# Dominant trajectories and the number of runs needed

## Premises and notation

A classical system has the Hamiltonian $H(z,\lambda)$, where $z$ is a phase point and $\lambda$ a control parameter. The Hamiltonian is unchanged by the reversal of all momenta, $z\to z^*$. In the **forward process** F the system is drawn from the canonical distribution at temperature $T$ with $\lambda=A$, isolated thermally, and driven along a schedule $\lambda_t$ that reaches $B$ at time $\tau$. The **reverse process** R starts from the canonical distribution at the same temperature with $\lambda=B$ and follows $\lambda_{\tau-t}$. We assume that the motion maps the accessible phase space at $A$ one-to-one onto that at $B$.

Work is positive when done on the system. With $\beta=1/k_BT$ and the equilibrium free-energy difference $\Delta F=F_B-F_A$, the dissipated work of a run, in units of $k_BT$, is

$$s_F=\beta(W_F-\Delta F),\qquad s_R=\beta(W_R+\Delta F). \tag{1}$$

The means of these two quantities are $D_F$ and $D_R$. Their standard deviations $\sigma_F$ and $\sigma_R$ are assumed finite and nonzero. Different runs are statistically independent.

## Problem 1. A trajectory and its twin

*Show that every forward trajectory $\gamma$ has a time-reversed twin $\gamma^*$ in the reverse process, and find the ratio of their probability densities. Deduce the mean of $e^{-\beta W_F}$.*

**Solution.** Let $\gamma$ run from $z_0$ to $z_\tau$. Because $H$ is even in the momenta, the path $z^*_{\tau-t}$ solves Hamilton's equations for the reverse schedule. This is the twin $\gamma^*$, which runs from $z_\tau^*$ to $z_0^*$. No heat is exchanged, so the work is the change of energy:

$$W_F(\gamma)=H(z_\tau,B)-H(z_0,A)=-W_R(\gamma^*).$$

By (1), $s_R(\gamma^*)=-s_F(\gamma)$.

Each trajectory is fixed by its starting point. Liouville's theorem gives $dz_0=dz_\tau^*$, so a trajectory and its twin share one volume element, which we write $d\gamma$. Their densities are

$$P_F(\gamma)=\frac{e^{-\beta H(z_0,A)}}{Z_A},\qquad P_R(\gamma^*)=\frac{e^{-\beta H(z_\tau,B)}}{Z_B}.$$

The partition functions obey $Z_B/Z_A=e^{-\beta\Delta F}$. Dividing one density by the other gives

$$P_R(\gamma^*)=Y(\gamma)\,P_F(\gamma),\qquad Y\equiv e^{-s_F}=e^{-\beta(W_F-\Delta F)}. \tag{2}$$

The logarithm of the weight $Y$ of a forward trajectory is therefore the dissipated work of its twin, $\ln Y(\gamma)=s_R(\gamma^*)$. Multiply (2) by a function $\phi$ of this quantity and integrate over all trajectories:

$$\langle Y\,\phi(\ln Y)\rangle_F=\langle\phi(s_R)\rangle_R. \tag{3}$$

The choice $\phi=1$ gives $\langle Y\rangle_F=1$, which is the Jarzynski equality

$$\langle e^{-\beta W_F}\rangle_F=e^{-\beta\Delta F}. \tag{4}$$

Jensen's inequality, $1=\langle e^{-s_F}\rangle_F\ge e^{-D_F}$, then gives $D_F\ge0$. The premises are symmetric between F and R, so each result has a counterpart with the labels exchanged. In particular $D_R\ge0$.

## Problem 2. The dominant trajectories

*Define the share of a set $S$ of forward trajectories as the fraction of the average (4) that it supplies. Find a set whose share is close to one, and locate its work values.*

**Solution.** Let $S^*$ be the set of twins of the members of $S$. By (2) the share is

$$\frac{\int_S P_F\,e^{-\beta W_F}\,d\gamma}{e^{-\beta\Delta F}}=\int_S P_F\,Y\,d\gamma=\operatorname{Prob}_R(S^*). \tag{5}$$

The share of a set in the forward average equals the probability of its twins in the reverse process.

Choose a number $\kappa>1$ and call a run **typical** if its dissipated work lies within $\kappa$ standard deviations of the mean for its own process. By Chebyshev's inequality, typical reverse runs have a probability of at least $1-\kappa^{-2}$. Their twins form the **dominant set** $S_\kappa$, defined by $|\ln Y-D_R|<\kappa\sigma_R$. Since $\ln Y-D_R=-\beta(W_F+\langle W_R\rangle_R)$, the condition reads

$$\bigl|W_F+\langle W_R\rangle_R\bigr|<\kappa\sigma_R\,k_BT. \tag{6}$$

By (5) this set supplies at least the fraction $1-\kappa^{-2}$ of the average. The forward average is thus dominated by the time reverses of typical reverse trajectories, with work near $-\langle W_R\rangle_R$.

The typical and the dominant forward work values are centred on opposite sides of $\Delta F$:

$$\langle W_F\rangle_F=\Delta F+k_BT\,D_F,\qquad -\langle W_R\rangle_R=\Delta F-k_BT\,D_R.$$

On a typical forward run $Y<e^{-D_F+\kappa\sigma_F}$. All such runs together therefore have a share of at most $e^{-D_F+\kappa\sigma_F}$, although their probability is at least $1-\kappa^{-2}$.

## Problem 3. The probability of a dominant trajectory

*Bound the probability $p_\kappa$ that a forward run falls in $S_\kappa$, and the mean number of runs up to the first one that does.*

**Solution.** Write (2) as $P_F(\gamma)=e^{-s_R(\gamma^*)}P_R(\gamma^*)$ and integrate over the dominant set:

$$p_\kappa=\int_{S_\kappa^*}P_R\,e^{-s_R}\,d\gamma .$$

In this region $s_R$ lies between $D_R-\kappa\sigma_R$ and $D_R+\kappa\sigma_R$, and the integral of $P_R$ lies between $1-\kappa^{-2}$ and $1$. Hence

$$(1-\kappa^{-2})\,e^{-D_R-\kappa\sigma_R}\le p_\kappa\le e^{-D_R+\kappa\sigma_R}. \tag{7}$$

The first dominant trajectory occurs on run $j$ with probability $p_\kappa(1-p_\kappa)^{j-1}$. The mean of this geometric distribution is $1/p_\kappa$, and (7) gives

$$D_R-\kappa\sigma_R\le\ln\frac1{p_\kappa}\le D_R+\kappa\sigma_R-\ln(1-\kappa^{-2}).$$

The wait for a dominant forward trajectory is set by the dissipation of the *reverse* process. The logarithm of the mean wait is $D_R$ to within $\kappa\sigma_R-\ln(1-\kappa^{-2})$.

## Problem 4. Too few runs and enough runs

*From $N$ forward runs with work values $W_1,\dots,W_N$ one forms the estimate*

$$\Delta F_N=-k_BT\ln\Bigl(\frac1N\sum_{i=1}^N e^{-\beta W_i}\Bigr)=\Delta F-k_BT\ln\bar Y,$$

*where the bar denotes the sample mean. Call the estimate a success if $|\bar Y-1|\le\frac12$, so that its error is at most $k_BT\ln2$ in magnitude. Find a value of $N$ below which success is improbable and a value above which it is probable.*

**Solution.** Choose a threshold $a$ and split the weight as $Y=Y_-+Y_+$. Here $Y_-$ equals $Y$ when $\ln Y\le a$ and vanishes otherwise. Equation (3), with a step function for $\phi$, gives

$$\langle Y_-\rangle_F=\operatorname{Prob}_R(s_R\le a),\qquad \langle Y_+\rangle_F=\operatorname{Prob}_R(s_R>a).$$

We shall use Markov's inequality: a non-negative random variable reaches a level $c>0$ with a probability no greater than its mean divided by $c$.

*Too few runs.* Success requires $\bar Y\ge\frac12$. For this, either some run has $\ln Y>a$, or else $\bar Y_-\ge\frac12$. Since $\langle Y\rangle_F=1$, a single run has $Y>e^a$ with probability at most $e^{-a}$, so the first event has probability at most $Ne^{-a}$. The second has probability at most $2\langle Y_-\rangle_F$. Adding the two,

$$\operatorname{Prob}(\text{success})\le\operatorname{Prob}\bigl(\bar Y\ge\tfrac12\bigr)\le Ne^{-a}+2\operatorname{Prob}_R(s_R\le a). \tag{8}$$

*Enough runs.* Because $Y_-\le e^a$, its second moment obeys $\langle Y_-^2\rangle_F\le e^a\langle Y_-\rangle_F\le e^a$. The variance of $\bar Y_-$ is then at most $e^a/N$, and by the Cauchy–Schwarz inequality its mean absolute deviation is at most $\sqrt{e^a/N}$. The mean absolute deviation of the non-negative quantity $\bar Y_+$ is at most twice its mean. The triangle inequality combines these into

$$\langle|\bar Y-1|\rangle\le\sqrt{e^a/N}+2\operatorname{Prob}_R(s_R>a).$$

Markov's inequality at the level $\frac12$ gives

$$\operatorname{Prob}(\text{failure})\le2\sqrt{e^a/N}+4\operatorname{Prob}_R(s_R>a). \tag{9}$$

Now put $a=D_R-\kappa\sigma_R$ in (8) and $a=D_R+\kappa\sigma_R$ in (9). Chebyshev's inequality bounds each reverse probability by $\kappa^{-2}$. Taking $N\le e^a/\kappa^2$ in the first case and $N\ge\kappa^4e^a$ in the second, we obtain

$$\begin{aligned}\ln N\le D_R-\kappa\sigma_R-2\ln\kappa\quad&\Rightarrow\quad\operatorname{Prob}(\text{success})\le3/\kappa^2,\\ \ln N\ge D_R+\kappa\sigma_R+4\ln\kappa\quad&\Rightarrow\quad\operatorname{Prob}(\text{failure})\le6/\kappa^2.\end{aligned} \tag{10}$$

Inequality (8) also fixes the sign of the error. With too few runs the probable outcome is $\bar Y<\frac12$, so the estimate exceeds $\Delta F$ by more than $k_BT\ln2$.

## Problem 5. The better direction

*Consider a family of systems of size $n$ in which $D_F$ and $D_R$ are positive and proportional to $n$, while $\sigma_F$ and $\sigma_R$ are proportional to $\sqrt n$. Find the number of runs needed in each direction for large $n$, and decide which direction needs fewer.*

**Solution.** Take $\kappa=n^{1/4}$ in (10). Both probability bounds tend to zero as $n$ grows. The margins on either side of $D_R$ grow as $n^{3/4}$, more slowly than $D_R$ itself. For any fixed $\epsilon>0$, the probability of success therefore tends to zero if $\ln N\le(1-\epsilon)D_R$ and to one if $\ln N\ge(1+\epsilon)D_R$.

Call the threshold $N_F$. Reverse runs estimate $-\Delta F$, and exchanging the labels gives their threshold $N_R$:

$$\boxed{N_F\sim e^{D_R}=e^{\beta(\langle W_R\rangle_R+\Delta F)},\qquad N_R\sim e^{D_F}=e^{\beta(\langle W_F\rangle_F-\Delta F)}} \tag{11}$$

The sign $\sim$ means that the ratio of the logarithms of the two sides tends to one. To leading order in $n$,

$$\ln\frac{N_R}{N_F}=D_F-D_R.$$

If $D_F>D_R$, the forward process needs fewer runs. **The more dissipative direction converges faster**, because its dominant trajectories are the twins of runs of the less dissipative direction, and (7) makes those twins the more probable ones.

At finite size, (10) establishes this ordering when

$$D_F-D_R>\kappa(\sigma_F+\sigma_R)+6\ln\kappa \tag{12}$$

for a $\kappa$ that makes $6/\kappa^2$ small. There is then a range of $\ln N$ in which the forward estimate fails with probability at most $6/\kappa^2$, while the reverse estimate succeeds with probability at most $3/\kappa^2$.

## Problem 6. Gaussian work and the variance of the weights

*The variance of $\bar Y$ is $(\langle Y^2\rangle_F-1)/N$. Compare the number of runs that brings it down to one with the threshold (11). Evaluate both for a Gaussian work distribution, and show that neither direction is then preferred.*

**Solution.** Equation (3) with $\phi(u)=e^u$, followed by Jensen's inequality, gives

$$\langle Y^2\rangle_F=\langle e^{s_R}\rangle_R\ge e^{D_R}.$$

The variance criterion thus asks for at least $e^{D_R}-1$ runs.

Let $\rho_F$ and $\rho_R$ be the densities of $s_F$ and $s_R$. Since (3) holds for any $\phi$, they obey the Crooks relation $\rho_R(s)=e^s\rho_F(-s)$. Suppose that $\rho_F$ is Gaussian with mean $D$ and variance $\sigma^2$. The condition $\langle Y\rangle_F=e^{-D+\sigma^2/2}=1$ requires $\sigma^2=2D$, and completing the square gives

$$\rho_R(s)=\frac{e^{\,s-(s+D)^2/4D}}{\sqrt{4\pi D}}=\frac{e^{-(s-D)^2/4D}}{\sqrt{4\pi D}}=\rho_F(s).$$

Hence $D_F=D_R=D$, and both thresholds are $e^D$. A difference between $D_F$ and $D_R$ requires a non-Gaussian work distribution.

Completing the square once more,

$$e^s\rho_R(s)=e^{2D}\,\frac{e^{-(s-3D)^2/4D}}{\sqrt{4\pi D}},$$

so $\langle Y^2\rangle_F=e^{2D}$. The variance criterion has twice the exponent of (11). The second moment comes from trajectories with $\ln Y$ near $3D$, which is $\sqrt{2D}$ standard deviations beyond the centre of the dominant set. For large $D$ their share of $\langle Y\rangle_F$ vanishes by (5), and the estimate can succeed without them.

## Problem 7. Work on a model nitrogen gas

*Model nitrogen as $n$ classical rigid linear molecules, each with three translational and two rotational quadratic terms in its energy. Assume no vibration and no interaction energy. A piston compresses the gas from volume $V$ to $V/r$, with $r>1$, or expands it from $V/r$ to $V$. Each stroke starts from equilibrium at $T$ and is so fast that no heat passes through the walls. Treat two assumed regimes:*

- *Model I. The stroke is slow compared with molecular collisions, which keep the gas ergodic on its energy shell.*
- *Model II. The stroke ends before molecules collide with one another, but the piston is slow compared with their motion along the cylinder axis. The walls reflect specularly and leave the rotation unchanged.*

*Take the adiabatic invariant of each regime to be conserved. Find the mean and the spread of the dissipated work in both directions.*

**Solution.** In model I the invariant is the phase volume enclosed by the energy shell. It is proportional to $V^nE^{5n/2}$, so the energy $E$ varies as $V^{-2/5}$. In model II the invariant of each molecule is $|p_\parallel|L$, where $p_\parallel$ is its axial momentum and $L\propto V$ is the length of the cylinder. The axial kinetic energy varies as $V^{-2}$, and the other energy terms stay constant.

Both cases are covered by saying that $f$ quadratic terms per molecule are **active**, with the assumed values $f$ = 5 in model I and $f$ = 1 in model II. Define

$$m=\frac{fn}{2},\qquad q=r^{2/f}>1.$$

Compression multiplies the active energy by $q$, and expansion divides it by $q$.

Let $x$ be the initial active energy in units of $k_BT$. As a canonical sum of $2m$ quadratic terms, it has the gamma density

$$g(x)=\frac{x^{m-1}e^{-x}}{\Gamma(m)},\qquad \langle e^{-bx}\rangle=(1+b)^{-m}\quad(b>-1), \tag{13}$$

with mean $m$ and variance $m$. With the labels $c$ for compression and $e$ for expansion, the work values are

$$\beta W_c=(q-1)\,x,\qquad \beta W_e=-(1-q^{-1})\,x.$$

The partition function is proportional to $V^n$. From here on $\Delta F$ refers to compression, so $\beta\Delta F=n\ln r=m\ln q$, and

$$s_c=(q-1)x-m\ln q,\qquad s_e=m\ln q-(1-q^{-1})x. \tag{14}$$

Equation (13) gives $\langle e^{-s_c}\rangle=q^mq^{-m}=1$ and $\langle e^{-s_e}\rangle=q^{-m}q^m=1$, in agreement with (4). The means and standard deviations are

$$\begin{aligned}D_c&=m\,(q-1-\ln q),&\sigma_c&=\sqrt m\,(q-1),\\ D_e&=m\,(q^{-1}-1+\ln q),&\sigma_e&=\sqrt m\,(1-q^{-1}).\end{aligned} \tag{15}$$

They scale with $n$ as Problem 5 requires. With $u=\ln q>0$,

$$D_c-D_e=m\,(q-q^{-1}-2\ln q)=2m\,(\sinh u-u)>0.$$

Compression is the more dissipative direction for every volume ratio in both models. By (11), $N_c\sim e^{D_e}$ and $N_e\sim e^{D_c}$, so for large $n$ compression needs fewer runs.

## Problem 8. The dominant strokes and their rarity

*Identify the initial states that dominate each exponential average. Calculate directly the probability that a stroke has a work value at or below the centre of the window (6), and compare it with (11). Find the second moments of the weights.*

**Solution.** Multiplying (13) by the weights that follow from (14) gives

$$g(x)\,e^{-s_c}=q\,g(qx),\qquad g(x)\,e^{-s_e}=q^{-1}g(x/q).$$

The first is the canonical distribution of the active energy at temperature $T/q$. A dominant compression starts from a cold fluctuation with $x$ near $m/q$ and ends with $x$ near $m$. It is the time reverse of a typical expansion, which cools the active terms from $T$ to $T/q$. Its mean work is $(q-1)(m/q)k_BT=-\langle W_e\rangle$.

The second is the canonical distribution at $qT$. A dominant expansion starts from a hot fluctuation with $x$ near $mq$ and retraces a typical compression backwards. Its mean work is $-(q-1)m\,k_BT=-\langle W_c\rangle$. Both results agree with (6).

The required probabilities are $p_c=\operatorname{Prob}(x\le m/q)$ and $p_e=\operatorname{Prob}(x\ge mq)$. By (5) these events have the shares $\operatorname{Prob}(x\le m)$ and $\operatorname{Prob}(x\ge m)$, which tend to one half by the central limit theorem. Substitute $x=mt/q$ in the integral for $p_c$ and $x=mqt$ in that for $p_e$. With $C_m=m^me^{-m}/\Gamma(m)$,

$$\begin{aligned}p_c&=C_m\,e^{-D_e}\int_0^1t^{m-1}e^{m(1-t)/q}\,dt,\\ p_e&=C_m\,e^{-D_c}\int_1^\infty t^{m-1}e^{-mq(t-1)}\,dt.\end{aligned} \tag{16}$$

The dissipation of the opposite stroke has appeared in each exponent.

For large $m$ at fixed $q$, both integrands are largest at $t=1$. They fall away from that point at the rates $m(1-q^{-1})$ and $m(q-1)$ to leading order, and by Laplace's method the integrals approach the reciprocals of these rates. Stirling's formula gives $C_m\simeq\sqrt{m/2\pi}$. The mean waiting numbers are therefore

$$N_c^*=\frac1{p_c}\simeq\sqrt{2\pi}\,\sigma_e\,e^{D_e},\qquad N_e^*=\frac1{p_e}\simeq\sqrt{2\pi}\,\sigma_c\,e^{D_c}, \tag{17}$$

where $\simeq$ means that the ratio of the two sides tends to one. The prefactors grow as $\sqrt n$, so the exponents are those of (11).

The second moments follow from (13) and (14):

$$\langle e^{-2s_c}\rangle=\Bigl(\frac{q^2}{2q-1}\Bigr)^m,\qquad \langle e^{-2s_e}\rangle=\bigl[q(2-q)\bigr]^{-m}\quad(q<2).$$

For $q\ge2$ the integral for expansion diverges. The bounds (8) and (9) still hold, since their derivation used the second moment of the truncated weight $Y_-$ and not that of $Y$.

## Problem 9. Fast expansion or fast compression of nitrogen

*A cylinder holds $n$ = 50 nitrogen molecules of mass $M$ = 28 amu at $T$ = 300 K, and the volume ratio is $r$ = 3. (a) For both models, find the dissipation, the starting temperatures of the dominant strokes and the waiting numbers. (b) For model II and $\delta$ = 0.1, find a number of compressions that fails with probability at most $\delta$, and a number of expansions that succeeds with probability at most $\delta$.*

**Solution.** (a) In both models $\Delta F=nk_BT\ln r$ is 54.9 $k_BT$, or 1.42 eV. In a typical expansion of model II the root-mean-square axial speed falls from $\sqrt{k_BT/M}$ = 298 m/s to 99.5 m/s, and the premise of that model is a piston much slower than this.

Equations (15) and (16) give the following values, which belong to the assumed models.

| Quantity | Model I | Model II |
|---|---|---|
| Energy factor $q$ | 1.55 | 9 |
| $\beta\langle W_c\rangle$ | 69.0 | 200 |
| $\beta\langle W_e\rangle$ | −44.5 | −22.2 |
| $D_c$ | 14.1 | 145 |
| $D_e$ | 10.5 | 32.7 |
| $\sigma_c$ | 6.17 | 40 |
| $\sigma_e$ | 3.98 | 4.44 |
| Start of dominant compressions, $T/q$ (K) | 193 | 33.3 |
| Start of dominant expansions, $qT$ (K) | 466 | 2700 |
| Compression: $e^{D_e}$ | 3.56 × 10⁴ | 1.60 × 10¹⁴ |
| Compression: $N_c^*$ | 3.68 × 10⁵ | 1.80 × 10¹⁵ |
| Expansion: $e^{D_c}$ | 1.26 × 10⁶ | 1.01 × 10⁶³ |
| Expansion: $N_e^*$ | 2.03 × 10⁷ | 1.02 × 10⁶⁵ |

The asymptotic forms (17) reproduce all four waiting numbers to within 5 percent. The wait is longer for expansion than for compression, by a factor of 55 in model I and 5.7 × 10⁴⁹ in model II. Model II, in which the work goes into one energy term per molecule, dissipates more than model I in both directions and has the longer waits.

The gap between the waits for expansion and for compression widens as the volume ratio grows, as the plot of $N_e^*$ and $N_c^*$ from (16) against $r$ shows for model I with $n$ = 50 molecules. Each wait follows the exponential of the dissipation of the opposite stroke, $e^{D_c}$ for expansion and $e^{D_e}$ for compression. It lies above that exponential by a slowly growing factor, which the prefactor in (17) approximates.

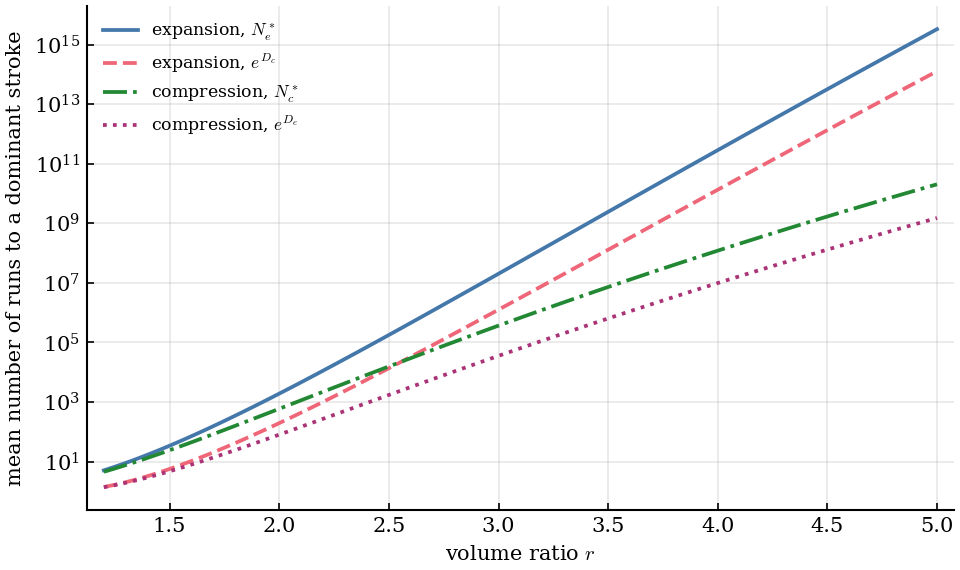

In model I at this size, $D_c-D_e$ is smaller than $\sigma_c$, so condition (12) is not met and the comparison rests on the waiting numbers. The condition is met at larger $n$, because its left side grows as $n$ and its right side, at fixed $\kappa$, as $\sqrt n$.

(b) Since the work distributions are known, we use their quantiles in (8) and (9) in place of Chebyshev's inequality. Define $x_\eta$ by $\int_0^{x_\eta}g(x)\,dx=\eta$. For model II, $x_{\delta/8}$ = 15.2 and $x_{\delta/4}$ = 16.2.

For compression the reverse process is expansion. By (14), the threshold $a=m\ln q-(1-q^{-1})x_{\delta/8}$ = 41.5 makes $\operatorname{Prob}(s_e>a)=\delta/8$. Each term of (9) is then at most $\delta/2$ provided that

$$N\ge16\,\delta^{-2}e^{a}.$$

The right side is 1.6 × 10²¹ compressions.

For expansion the reverse process is compression. The threshold $a'=(q-1)x_{\delta/4}-m\ln q$ = 74.5 makes $\operatorname{Prob}(s_c\le a')=\delta/4$. Each term of (8) is at most $\delta/2$ provided that

$$N\le\tfrac12\,\delta\,e^{a'}.$$

The right side is 1.1 × 10³¹ expansions, which is larger than the sufficient number of compressions.

For any number of runs between these two values, compression of the model II gas gives $\Delta F$ to within $k_BT\ln2$ with probability at least 0.90. With the same number of runs and at least the same probability, expansion overestimates its own free-energy change $-\Delta F$ by more than $k_BT\ln2$. Compression is the direction that converges first, although it dissipates 4.44 times as much work per run.